The parabolic barrier you know from textbooks has no floor. Its tunnelling correction to a classical rate, $\kappa=(u/2)/\sin(u/2)$ with $u=\hbar\omega/k_BT$ and $\omega$ the magnitude of the imaginary frequency, averages over energies reaching down without end. A real barrier stands on a reactant level, and nothing arrives from below it.

Silylene insertion, SiH₂ + H₂ → SiH₄, shows what that level changes. One parabola, with the small-basis Hartree–Fock value of 1635 cm⁻¹, is combined with three barrier heights: 0.765 eV from the same calculation, 0.227 eV from CCSD(T) in a modest basis, and 0.017 eV, an estimate of what a larger basis would leave. In panel (a), follow the tunnelling arrow to the left and compare its height with the three levels. The floorless formula counts this passage in every case, but for one of the barriers there are no reactants at that energy.

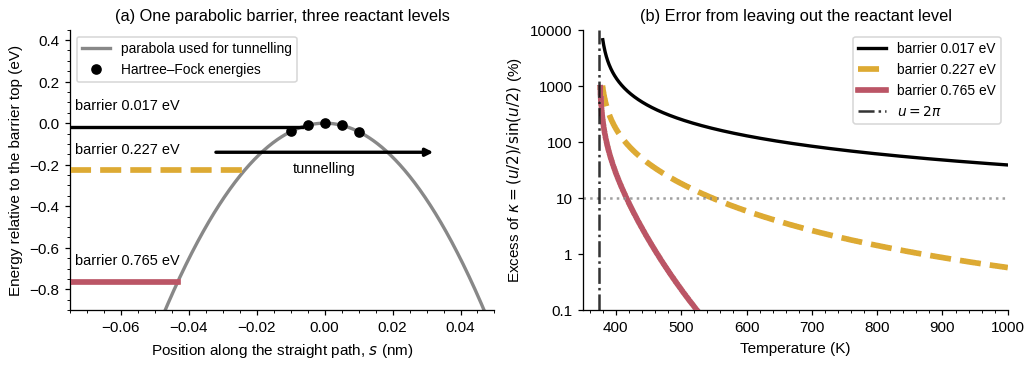

What carries over is the competition between two exponentials. At a depth $w$ well below the top, the Boltzmann weight grows as $e^{w/k_BT}$, while the transmission falls as $e^{-2\pi w/\hbar\omega}$. Their product decays over an energy

$$
\Delta=\frac{k_BT}{T/T_d-1},\qquad T_d=\frac{\hbar\omega}{2\pi k_B}=374\ \text{K}.
$$

At $T_d$, the dash-dotted line in panel (b), the decay stops and the floorless average diverges. With a floor the average stays finite, so all three error curves climb towards the same line. The curvature sets where the formula breaks down; the height sets how far above that temperature you must go to be safe.

The dotted line marks a 10% excess over the average cut off at the reactant level. Take the two crossings:

| Barrier $V$ | Error below 10% above about | $\Delta$ there | $V/\Delta$ |
|---|---:|---:|---:|
| 0.765 eV | 420 K | 0.30 eV | 2.6 |
| 0.227 eV | 550 K | 0.10 eV | 2.2 |

The barriers differ by more than a factor of three, yet both cross when the floor lies between two and three decay energies down. This gives a working rule for these barriers: the simple formula is good to about 10% once $V\gtrsim2.5\,\Delta$. Being many $k_BT$ high is not enough. At 420 K the highest barrier is 21 $k_BT$, and the missing floor still matters at nearly the 10% level, because close to $T_d$ the important energies spread far down the barrier.

The rule also explains why the black curve behaves differently. As the temperature rises, $\Delta$ shrinks only towards $k_BT_d=0.032$ eV, which is already larger than the 0.017 eV barrier. Heating can never put this floor several decay energies down. The error falls only slowly, as the whole sub-barrier contribution loses weight, and it stays above the dotted line throughout the plotted range.

Here even the direction of the correction changes. At 1000 K the floorless formula gives $\kappa=1.27$, a faster rate than the classical one. Read the black curve at the right edge as a fraction $f$ and form $1.27/(1+f)$. The result is below one. Quantum mechanics also reflects some of the systems that pass just above the top, and with so little room for tunnelling beneath it, that loss wins. For a very low barrier, a correction usually introduced to speed up a reaction can slow it down.

For this curvature, then, the textbook expression is adequate above roughly 420 K for the high barrier and 550 K for the middle one, with no adequate range up to 1000 K for the lowest, if 10% is the tolerance. These limits concern the missing floor alone. The black dots in panel (a) test the parabola only near its top, so a different barrier shape lower down would add its own error. The heights are also electronic energies: harmonic zero-point energy adds about 0.15 eV, which would lift the lowest estimate to about 0.17 eV. Its error curve would then lie between the black and dashed ones, and its safe range would begin somewhat above that of the 0.227 eV barrier.